\section*{Result and common premises}

Independent impurities of number density $n_i$ give a free-electron metal the resistivity
\begin{equation}\label{eq:result}
\rho_i=\frac{4\pi\hbar\,n_i}{n e^2k_F}\,S,\qquad
S=\sum_{l=1}^{\infty} l\,\sin^2(\delta_{l-1}-\delta_l),
\end{equation}
with the phase shifts $\delta_l$ taken at the Fermi energy. SI units are used, and the electron has charge $-e$ and mass $m$. Both derivations start from three premises.

\begin{enumerate}
\item The host is an unbounded gas of independent electrons with energy $\varepsilon=\hbar^2k^2/2m$, speed $v=\hbar k/m$ and density $n=k_F^3/3\pi^2$, both spins included. It is degenerate: the Fermi function $f$ obeys $-\partial f/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$.
\item Each impurity is a spherical, spin-independent, bounded potential $V(r)$ of finite range, with no internal dynamics.
\item The impurities lie at random and act independently, so that $\rho_i$ is taken to first order in $n_i$. There is no other scattering, and the response is linear in the electric field $\mathbf E$.
\end{enumerate}

With $U=\frac{2m}{\hbar^2}\,V$, the real radial functions regular at the origin, and their phase shifts, are defined by
\begin{equation}\label{eq:radial}
u_l''=\left[\frac{l(l+1)}{r^2}+U-k^2\right]u_l,\qquad
u_l\to\sin\!\left(kr-\frac{l\pi}{2}+\delta_l\right)\quad(r\to\infty).
\end{equation}

\section*{Route A: Boltzmann equation and scattering amplitude}

\textbf{Step 1: the collision term.} Let $A(\theta)$ be the amplitude for scattering through the angle $\theta$. An electron is scattered into the solid angle $d\Omega'$ at the rate $n_iv|A|^2d\Omega'$. The rates for $\mathbf k\to\mathbf k'$ and $\mathbf k'\to\mathbf k$ are equal, so the products of occupations in the Pauli factors cancel. For the distribution $f+g(\mathbf k)$, the steady, uniform Boltzmann equation to first order in $\mathbf E$ is
\begin{equation}\label{eq:boltz}
-e\,\mathbf E\cdot\mathbf v\,\frac{\partial f}{\partial\varepsilon}
=n_iv\int d\Omega'\,|A(\theta)|^2\,\bigl[g(\mathbf k')-g(\mathbf k)\bigr].
\end{equation}

\textbf{Step 2: its solution.} Try $g=\phi(\varepsilon)\,\mathbf E\cdot\hat{\mathbf k}$. Integration over the azimuth about $\hat{\mathbf k}$ removes the part of $\hat{\mathbf k}'$ perpendicular to $\hat{\mathbf k}$ and leaves $\hat{\mathbf k}\cos\theta$. The right side of \eqref{eq:boltz} becomes $-g/\tau$, with
\begin{equation}\label{eq:tau}
\frac1\tau=n_iv\,\sigma_{\rm tr},\qquad
\sigma_{\rm tr}=\int d\Omega\,(1-\cos\theta)\,|A(\theta)|^2 .
\end{equation}
The equation is therefore solved by
\begin{equation}\label{eq:g}
g=e\tau\,\mathbf E\cdot\mathbf v\,\frac{\partial f}{\partial\varepsilon}.
\end{equation}

\textbf{Step 3: the current.} The angular average of $\mathbf v(\mathbf v\cdot\mathbf E)$ is $v^2\mathbf E/3$, and $dk=d\varepsilon/\hbar v$. Hence
\begin{equation}
\mathbf j=-2e\int\frac{d^3k}{(2\pi)^3}\,\mathbf v\,g
=\frac{e^2\tau\,k_F^2v_F}{3\pi^2\hbar}\,\mathbf E
=\frac{ne^2\tau}{m}\,\mathbf E ,
\end{equation}
with $\tau$ evaluated at $\varepsilon_F$. Inserting \eqref{eq:tau} gives
\begin{equation}\label{eq:rhoA}
\rho_i=\frac{\hbar k_F\,n_i}{ne^2}\,\sigma_{\rm tr}(k_F).
\end{equation}

\textbf{Step 4: partial waves.} With $x=\cos\theta$, the partial-wave expansion for a spherical potential is
\begin{equation}\label{eq:amp}
A=\frac1k\sum_{l=0}^\infty(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(x).
\end{equation}
The Legendre polynomials obey $\int_{-1}^1P_lP_{l'}\,dx=2\delta_{ll'}/(2l+1)$, so
\begin{equation}\label{eq:total}
\int d\Omega\,|A|^2=\frac{4\pi}{k^2}\sum_{l=0}^\infty(2l+1)\sin^2\delta_l
=\frac{4\pi}{k^2}\sum_{l=1}^\infty l\,\bigl(\sin^2\delta_{l-1}+\sin^2\delta_l\bigr).
\end{equation}
The second form follows by splitting $2l+1$ into $l+1$ and $l$ and shifting the index of the first part.

The recursion $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$ shows that the weight $x$ couples orders differing by one, with
\begin{equation}
\int_{-1}^1x\,P_{l-1}P_l\,dx=\frac{2l}{(2l-1)(2l+1)} .
\end{equation}
Each such pair occurs twice in $|A|^2$, as a term and its complex conjugate. Therefore
\begin{equation}\label{eq:cos}
\int d\Omega\,\cos\theta\,|A|^2=\frac{8\pi}{k^2}\sum_{l=1}^\infty l\,\sin\delta_{l-1}\sin\delta_l\cos(\delta_{l-1}-\delta_l).
\end{equation}
Subtract \eqref{eq:cos} from \eqref{eq:total} and use
\begin{equation}
\sin^2\alpha+\sin^2\beta-2\sin\alpha\sin\beta\cos(\alpha-\beta)=\sin^2(\alpha-\beta).
\end{equation}
The result is
\begin{equation}\label{eq:sigma}
\sigma_{\rm tr}(k_F)=\frac{4\pi}{k_F^2}\,S ,
\end{equation}
and substitution in \eqref{eq:rhoA} gives \eqref{eq:result}.

\section*{Route B: friction on a moving impurity}

This route uses neither a kinetic equation nor a cross section. It finds the drag between an impurity and the electron gas from the energy that the gas absorbs.

\textbf{Step 1: force balance.} Let the gas drift as a whole with velocity $\mathbf v_d$. In its rest frame each impurity moves with velocity $-\mathbf v_d$ and feels a drag $\eta\mathbf v_d$, which defines the friction coefficient $\eta$. The reaction on the gas is $-\eta\mathbf v_d$ per impurity. In the steady state $-ne\mathbf E-n_i\eta\mathbf v_d=0$, and with $\mathbf j=-ne\mathbf v_d$,
\begin{equation}\label{eq:rhoB}
\rho_i=\frac{n_i\,\eta}{n^2e^2}.
\end{equation}

\textbf{Step 2: absorbed power.} Displace one impurity along $z$ by $s_0\cos\omega t$ in the gas at rest. The drag dissipates the mean power $\eta\,\omega^2s_0^2/2$. To first order in $s_0$ the electrons feel the perturbation $-s_0\cos\omega t\;\partial_zV$, which causes transitions between the eigenstates of the undisplaced impurity,
\begin{equation}\label{eq:states}
\langle\mathbf r|\varepsilon l\mu\rangle=\sqrt{\frac{2m}{\pi\hbar^2k}}\;\frac{u_l(r)}{r}\,Y_{l\mu}(\hat{\mathbf r}).
\end{equation}
These states are normalised to $\delta(\varepsilon-\varepsilon')$, because the overlap of two radial functions of equal $l$ is $(\pi/2)\,\delta(k-k')$ and $d\varepsilon/dk=\hbar^2k/m$. Bound states are filled and have no empty state within $\hbar\omega$ as $\omega\to0$.

By the golden rule, a transition with matrix element $M$ of $\partial_zV$ has the rate $(2\pi/\hbar)(s_0/2)^2|M|^2$ times the delta function of energy. Each absorption takes up $\hbar\omega$ and each stimulated emission returns it. With a factor of two for spin, the net power is
\begin{equation}
\mathcal P=\pi\omega s_0^2\sum_{l\mu,\,l'\mu'}\int d\varepsilon\,
\bigl|\langle\varepsilon+\hbar\omega,l'\mu'|\partial_zV|\varepsilon l\mu\rangle\bigr|^2
\bigl[f(\varepsilon)-f(\varepsilon+\hbar\omega)\bigr].
\end{equation}
As $\omega\to0$ the last bracket becomes $\hbar\omega\,\delta(\varepsilon-\varepsilon_F)$. Equating $\mathcal P$ to $\eta\,\omega^2s_0^2/2$ gives
\begin{equation}\label{eq:eta}
\eta=2\pi\hbar\sum_{l\mu,\,l'\mu'}\bigl|\langle\varepsilon_Fl'\mu'|\partial_zV|\varepsilon_Fl\mu\rangle\bigr|^2 .
\end{equation}

\textbf{Step 3: angular factor.} Since $\partial_zV=V'(r)\cos\theta$, the selection rules are $\mu'=\mu$ and $l'=l\pm1$. For the pair $(l-1,l)$ the recursion of the spherical harmonics gives
\begin{equation}\label{eq:ang}
c_{l\mu}^2\equiv\bigl|\langle Y_{l\mu}|\cos\theta|Y_{l-1,\mu}\rangle\bigr|^2=\frac{l^2-\mu^2}{4l^2-1},\qquad
\sum_{\mu=-(l-1)}^{l-1}c_{l\mu}^2=\frac l3 .
\end{equation}

\textbf{Step 4: radial factor.} Define $w=u_{l-1}'-(l/r)\,u_{l-1}$. Differentiating twice and using \eqref{eq:radial} for $u_{l-1}$ yields
\begin{equation}
w''=\left[\frac{l(l+1)}{r^2}+U-k^2\right]w+U'u_{l-1}.
\end{equation}
Thus $w$ obeys the equation of $u_l$ with a source term, and
\begin{equation}\label{eq:wronski}
\frac{d}{dr}\bigl(u_lw'-w\,u_l'\bigr)=u_{l-1}\,U'\,u_l .
\end{equation}
At the origin $u_l$ and $w$ vanish at least as fast as $r^{l+1}$, so the bracket vanishes. At large $r$, $w\to-k\sin(kr-l\pi/2+\delta_{l-1})$, and the bracket tends to $k^2\sin(\delta_{l-1}-\delta_l)$. Integration of \eqref{eq:wronski} therefore gives
\begin{equation}\label{eq:force}
\int_0^\infty u_{l-1}\,V'\,u_l\,dr=\frac{\hbar^2k^2}{2m}\,\sin(\delta_{l-1}-\delta_l).
\end{equation}

\textbf{Step 5: assembly.} By \eqref{eq:states}, \eqref{eq:ang} and \eqref{eq:force}, the squared matrix element for the pair $(l-1,l)$ is $(k_F/\pi)^2c_{l\mu}^2\sin^2(\delta_{l-1}-\delta_l)$. Each pair occurs twice in \eqref{eq:eta}, once in each order, so
\begin{equation}\label{eq:etaS}
\eta=2\pi\hbar\cdot2\cdot\frac{k_F^2}{\pi^2}\cdot\frac S3=\frac{4\hbar k_F^2}{3\pi}\,S=\frac{4\pi\hbar\,n}{k_F}\,S .
\end{equation}
The last form uses $k_F^3=3\pi^2n$. Substitution in \eqref{eq:rhoB} gives \eqref{eq:result} again.

\section*{Numerical check on one potential}

Take a model well, $V=-V_0$ for $r<a$ and zero outside, with the assumed values $\xi=k_Fa=2$ and $V_0/\varepsilon_F=1$. Put $\zeta=\xi\sqrt{1+V_0/\varepsilon_F}$. Outside the well $u_l=kr\,[j_l(kr)\cos\delta_l-y_l(kr)\sin\delta_l]$, where $j_l$ and $y_l$ are the spherical Bessel functions. Matching logarithmic derivatives at $r=a$ gives
\begin{equation}
\tan\delta_l=\frac{\xi\,j_{l+1}(\xi)\,j_l(\zeta)-\zeta\,j_{l+1}(\zeta)\,j_l(\xi)}
{\xi\,y_{l+1}(\xi)\,j_l(\zeta)-\zeta\,j_{l+1}(\zeta)\,y_l(\xi)} .
\end{equation}
Keep the waves with $l\le5$. For route A, numerical integration of \eqref{eq:tau} with the amplitude \eqref{eq:amp} gives $k_F^2\sigma_{\rm tr}/4\pi=0.70086$. For route B, $V'=V_0\,\delta(r-a)$ makes the radial integral equal to $V_0u_{l-1}(a)u_l(a)$, and \eqref{eq:eta} gives $3\pi\eta/4\hbar k_F^2=0.70086$. Both agree with the phase-shift sum $S=0.70086$.

Two peaks interrupt the growth of $S$ as the well deepens, a broad one near the depth at which $\delta_2$ passes through $\pi/2$ and a narrow one where $\delta_3$ does. The plot shows $S$ and its first four terms against $V_0/\varepsilon_F$ at fixed $\xi=2$. Each resonant phase shift enters two neighbouring terms, so the first peak is carried mainly by the terms $l=2$ and $l=3$, and the second by $l=3$ and $l=4$.

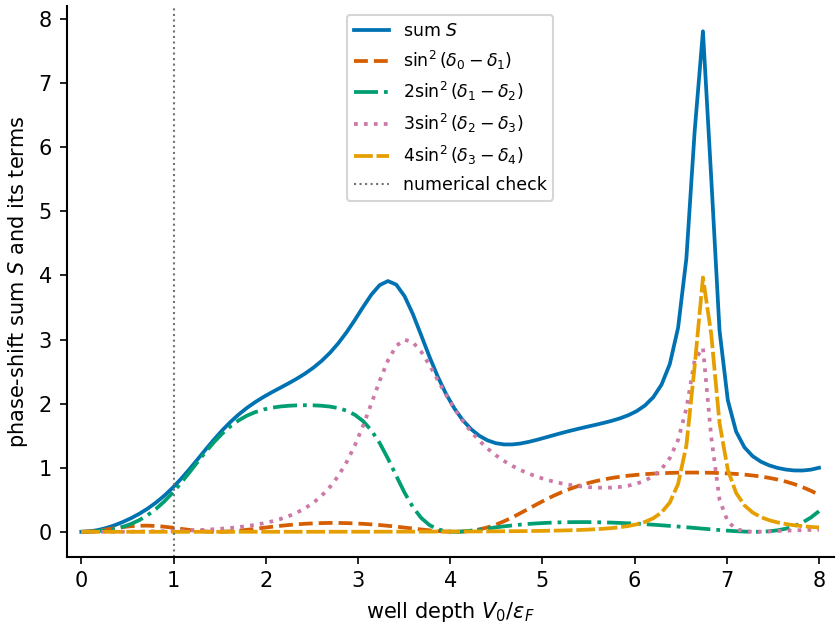

\section*{Application to a magnetic solute}

Consider a model wiring metal with traces of a magnetic solute, a system of the kind of Fe in Au above its Kondo temperature. This regime is represented by a changed premise 2: each impurity carries a classical moment of fixed, random direction. Electrons with spin along and against the moment see spherical potentials $V_+$ and $V_-$, with amplitudes $A_\pm$ and sums $S_\pm$. Dynamics of the moment, and with it Kondo scattering, lies outside this premise.

In route A the amplitude becomes the spin matrix $A_+\Pi_++A_-\Pi_-$, where $\Pi_\pm$ are the orthogonal projectors on the two spin states. Random directions keep the distribution unpolarised. Summing over final spins and averaging over initial spins replaces $|A|^2$ by $(|A_+|^2+|A_-|^2)/2$. In route B the spin factor of two becomes a sum over the two channels. Both routes thus replace $S$ in \eqref{eq:result} by
\begin{equation}
\bar S=\tfrac12\,(S_++S_-).
\end{equation}

Assume that all phase shifts vanish except those with $l=2$, written $\delta_{2\pm}$. The terms $l=2$ and $l=3$ of the sum then give $S_\pm=5\sin^2\delta_{2\pm}$. Friedel's sum rule fixes the number of electrons gathered in each spin channel as $N_\pm=5\delta_{2\pm}/\pi$, so
\begin{equation}
\rho_i=\frac{10\pi\hbar\,n_i}{ne^2k_F}\left[\sin^2\frac{\pi N_+}{5}+\sin^2\frac{\pi N_-}{5}\right].
\end{equation}
Assume $n=60$ nm$^{-3}$, $N_+=4.5$ and $N_-=2.5$. Then $k_F=12.1$ nm$^{-1}$, $S_+=0.477$, $S_-=5$ and $\bar S=2.74$. For $n_i/n=0.01$ per cent, the model's resistivity is $\rho_i=1.17$ n$\Omega$\,m. Its transport mean free path, from \eqref{eq:tau} and \eqref{eq:sigma}, is $\Lambda=v_F\tau=k_F^2/(4\pi n_i\bar S)=710$ nm.

\section*{What each route assumes}

\textbf{Both routes} use premises 1 to 3, with premise 2 changed as stated for the magnetic solute. Spherical symmetry makes $l$ a good quantum number, degeneracy selects the phase shifts at $\varepsilon_F$, and independence makes $\rho_i$ proportional to $n_i$. Neither route expands in $V$, so the phase shifts need not be small.

\textbf{Route A} assumes that the electrons are described by a distribution over $\mathbf k$ and travel freely between separate, uncorrelated collisions. This premise means that $k_F\Lambda\gg1$ and that $\Lambda$ is long compared with the range of $V$; the magnetic model has $k_F\Lambda=8600$. The route takes its information about the impurity from the asymptotic wave, through $A(\theta)$. It derives the form of the distribution: \eqref{eq:g} is the first-order change of a Fermi sphere displaced by $-e\tau\mathbf E/\hbar$.

\textbf{Route B} assumes that form from the start, as a rigid drift, and uses the Galilean invariance of the parabolic band to pass to the rest frame of the gas. It assumes that the drags of different impurities add, and that the friction in steady motion is the $\omega\to0$ limit for a single impurity; the dilute limit is thus taken before the limit of low frequency. The golden rule is applied to first order in the displacement $s_0$. The wave functions inside the potential enter the matrix elements, and \eqref{eq:force} reduces them to phase shifts.

The solution \eqref{eq:g} of route A confirms the rigid drift assumed in route B. Comparison of \eqref{eq:tau} and \eqref{eq:sigma} with \eqref{eq:etaS} gives
\begin{equation}
n_i\,\eta=\frac{nm}{\tau},
\end{equation}
so the drag per unit volume in route B equals the rate at which collisions remove momentum density in route A.